\section*{Ingot reversal in neutron transmutation doping: comments on ``equal exposures''}

\noindent\textbf{The line under comment.} A float-zone silicon ingot of length $L$ is doped by neutron transmutation in a flux that varies along its axis as $e^{gz}$. Halfway through the dose it is turned end for end. With equal exposures before and after the turn, the added phosphorus follows
\begin{equation}
\frac{N(z)}{N(0)}=\cosh(gz),\qquad \frac{N(\pm L/2)}{N(0)}-1=\cosh\frac{gL}{2}-1\approx\frac{g^2L^2}{8},
\end{equation}
where $z$ is measured from the centre of the ingot and the last form is the leading term for small $gL$. The comments below concern the words ``equal exposures'': what they mean, where they act, and what follows when they are dropped.

\paragraph{At ``doping follows flux''.}
A neutron captured by $^{30}\mathrm{Si}$ gives $^{31}\mathrm{Si}$, which beta-decays to the donor $^{31}\mathrm{P}$. Let $n$ be the density of $^{30}\mathrm{Si}$ and $\sigma$ the effective capture cross section. The premises are these: $n$ stays constant during the irradiation, $\sigma$ is the same at every position and time, the flux is uniform across the ingot's section, all $^{31}\mathrm{Si}$ has decayed when the doping is read, and no $^{31}\mathrm{P}$ is lost. Then
\begin{equation}
N(z)=n\sigma\int\phi(z,t)\,dt .
\end{equation}
Here $N$ is the added phosphorus; any donors or acceptors present beforehand are not part of it. Because $N$ is linear in the fluence, the two exposures add.

\paragraph{At ``exposure''.}
The word needs a definition that survives the turn. Let $F_1$ and $F_2$ be the fluences received by the \emph{centre of the ingot} before and after reversal. Let $z$ be fixed to the ingot and point towards higher flux during the first exposure. The end at $z=+L/2$ is called A, the end at $z=-L/2$ is called B. After the turn, B lies on the high-flux side, so the flux at $z$ carries the factor $e^{-gz}$. The sum is
\begin{equation}
N(z)=n\sigma\left(F_1e^{gz}+F_2e^{-gz}\right).
\end{equation}
The level of the flux may vary with time, since $F_1$ and $F_2$ are time integrals. Its axial shape, set by $g$, must not.

\paragraph{At ``follows $\cosh(gz)$''.}
This is the step where equality enters. Define the imbalance
\begin{equation}
\delta=\frac{F_1-F_2}{F_1+F_2},\qquad -1\le\delta\le1 .
\end{equation}
Write $e^{\pm gz}=\cosh(gz)\pm\sinh(gz)$ and divide by $N(0)=n\sigma(F_1+F_2)$:
\begin{equation}
\frac{N(z)}{N(0)}=\cosh(gz)+\delta\,\sinh(gz).
\end{equation}
The even part does not contain $\delta$. The odd part vanishes at every $z$ when $\delta=0$, and for $g\neq0$ it vanishes under no other condition. Given the reversal, equal exposures are therefore the condition for a symmetric profile. Reversal by itself does not make it so.

\paragraph{At ``about $g^2L^2/8$''.}
The small-$gz$ expansion shows what equality has bought:
\begin{equation}
\frac{N(z)}{N(0)}=1+\delta\,gz+\frac{(gz)^2}{2}+\dots
\end{equation}
A single exposure, $\delta=1$, has a term linear in $g$. Reversal cancels this term between two contributions of opposite sign, and the quadratic term is what remains. An incomplete cancellation brings the linear term back with weight $\delta$. The correction is thus of first order in $g$, while the result it corrects is of second order.

\paragraph{The first correction.}
At the ends,
\begin{equation}
\frac{N(\pm L/2)}{N(0)}-1=\left(\cosh\frac{gL}{2}-1\right)\pm\delta\,\sinh\frac{gL}{2},
\end{equation}
with the upper sign for end A. The added term is $\pm\delta gL/2$ to leading order in $gL$. Relative to the centre there is no further term in $\delta$, because the normalised profile is linear in it. For $\delta>0$ end A gains what end B loses.

The size of the correction compared with the balanced end excess follows from $\sinh x/(\cosh x-1)=\coth(x/2)$:
\begin{equation}
\frac{|\delta|\sinh(gL/2)}{\cosh(gL/2)-1}=|\delta|\coth\frac{gL}{4}\approx\frac{4|\delta|}{gL}\qquad(g>0).
\end{equation}
At fixed $\delta$ this ratio grows as the ingot gets shorter or the gradient weaker. A gentler gradient lowers both terms, but it lowers the balanced one faster.

\paragraph{How large it is here.}
Take an ingot of 500 mm in a flux gradient of 1 per metre, so that $gL/2=0.250$. The balanced end excess is 3.141\%, and its leading form $g^2L^2/8$ gives 3.125\%. For the imbalance take the assumed value $\delta=0.02$, which means that the first exposure supplies 51\% of the total and the second 49\%. The correction at the ends is then $\pm0.505$\% of the centre doping, or 0.161 times the balanced end excess. The table lists deviations from the centre doping in the first two rows, and the ratio of the highest to the lowest doping, minus one, in the third.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $\delta=0$ & $\delta=0.02$ & $\delta=1$ (no reversal)\\
\hline
End A (\%) & 3.14 & 3.65 & 28.4\\
End B (\%) & 3.14 & 2.64 & −22.1\\
Highest/lowest $-1$ (\%) & 3.14 & 3.67 & 64.9\\
\hline
\end{tabular}
\end{center}

The middle column belongs to the assumed imbalance. For another imbalance its first two rows follow from the end formula, and its third from the next comment.

\paragraph{At ``about its centre''.}
With unequal exposures the profile is still a hyperbolic cosine, but about another point. For $|\delta|<1$ put
\begin{equation}
\varepsilon=\operatorname{artanh}\delta=\frac12\ln\frac{F_1}{F_2}.
\end{equation}
The addition theorem for $\cosh$ then gives
\begin{equation}
\frac{N(z)}{N(0)}=\frac{\cosh(gz+\varepsilon)}{\cosh\varepsilon}.
\end{equation}
The minimum lies at $z=-\varepsilon/g$, displaced towards the end that had the lower flux during the larger exposure. In the present case it lies 20.0 mm from the centre, on the side of B.

As long as $|\varepsilon|\le gL/2$, the minimum is within the ingot, and the highest doping is at the end farther from it. Hence
\begin{equation}
\frac{N_{\max}}{N_{\min}}-1=\cosh\left(\frac{gL}{2}+|\varepsilon|\right)-1\approx\frac12\left(\frac{gL}{2}+|\delta|\right)^2 ,
\end{equation}
where the last form holds to second order when $gL$ and $\delta$ are both small. In this measure the imbalance acts like extra length: the ingot has the spread of a balanced one that is longer by $2|\varepsilon|/g$, here 40.0 mm.

\paragraph{Equal times are not equal exposures.}
Suppose the flux level is constant in time, the two irradiations last $t_1$ and $t_2$, and after the turn the centre of the ingot sits a distance $d$ further towards high flux than before. The centre then sees a flux larger by $e^{gd}$, so that
\begin{equation}
\frac{F_1}{F_2}=\frac{t_1}{t_2}\,e^{-gd},\qquad
\varepsilon=\frac12\left(\ln\frac{t_1}{t_2}-gd\right).
\end{equation}
An error of placement and an error of timing enter through the same number $\varepsilon$, and one can cancel the other. The condition for a symmetric profile is $t_2=t_1e^{-gd}$, not $t_2=t_1$. With equal times the minimum moves to $z=d/2$, half the displacement. The assumed imbalance would arise from correct placement with $t_1/t_2=1.041$, or from equal times with the centre placed 40.0 mm too far towards low flux.

\paragraph{What the mean doping does not show.}
The odd part integrates to zero over the ingot, so the axial mean is
\begin{equation}
\frac{\overline N}{N(0)}=\frac1L\int_{-L/2}^{L/2}\frac{N(z)}{N(0)}\,dz=\frac{\sinh(gL/2)}{gL/2}.
\end{equation}
It depends on the total $F_1+F_2$ through $N(0)$, but not on how the total is divided. A correct mean is therefore no evidence of equal exposures. The two ends do carry the evidence:
\begin{equation}
\frac{N_A-N_B}{N_A+N_B}=\delta\,\tanh\frac{gL}{2}.
\end{equation}
For the assumed imbalance the left side is 0.490\%. Dividing a measured value of it by $\tanh(gL/2)=0.245$ returns $\delta$. The same division multiplies an error in the measured contrast by 4.08.

\paragraph{How equal is equal enough.}
Require that the correction at either end be at most a fraction $f$ of the balanced end excess. The ratio derived above gives
\begin{equation}
|\delta|\le f\tanh\frac{gL}{4}.
\end{equation}
For $f=0.1$ the present ingot needs $|\delta|\le0.0124$. The case $f=1$ has a direct meaning: at $|\delta|=\tanh(gL/4)=0.124$ the correction equals the balanced excess, and one end has the same doping as the centre. The other end then has twice the balanced excess.

The plot below shows the normalised profile $N(z)/N(0)$ along the ingot of length 500 mm in a gradient of 1 per metre, for $\delta=0$, for the assumed $\delta=0.02$ and for $\delta=\tanh(gL/4)=0.124$. As $\delta$ grows, the minimum moves from the centre towards end B and the doping at end A rises. In the last case the curve returns to the centre doping exactly at end B.

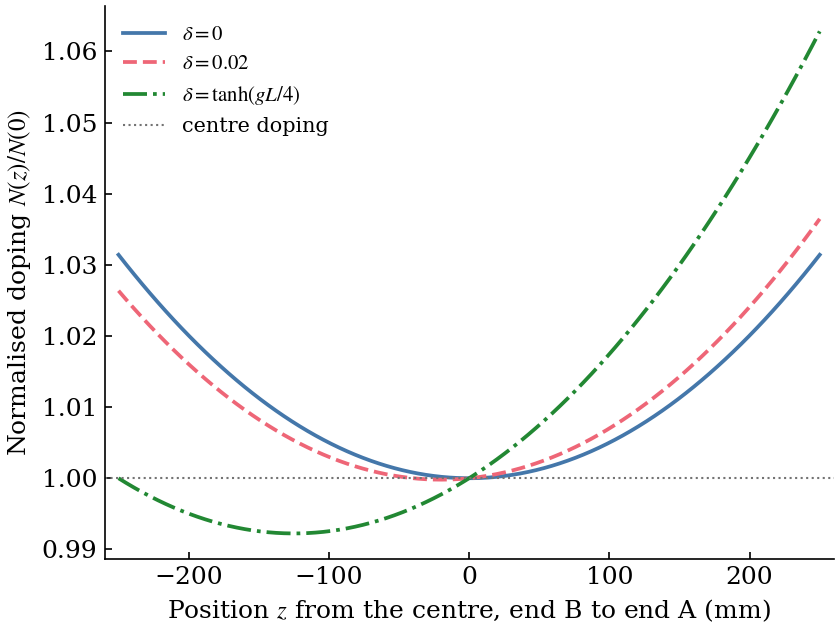

\paragraph{Repairing an imbalance.}
Let $F_1>F_2$. A further exposure $F_1-F_2$ in the second orientation makes both shares equal to $F_1$ and restores the symmetric profile. The total becomes
\begin{equation}
2F_1=(1+\delta)(F_1+F_2),
\end{equation}
so the mean doping rises by the factor $1+\delta$. If $F_1+F_2$ was already the intended total, the repaired ingot is overdosed in the mean by the fraction $\delta$, here 2\%. Symmetry and the intended mean are both met if each orientation receives half the intended total, counted as fluence at the centre of the ingot.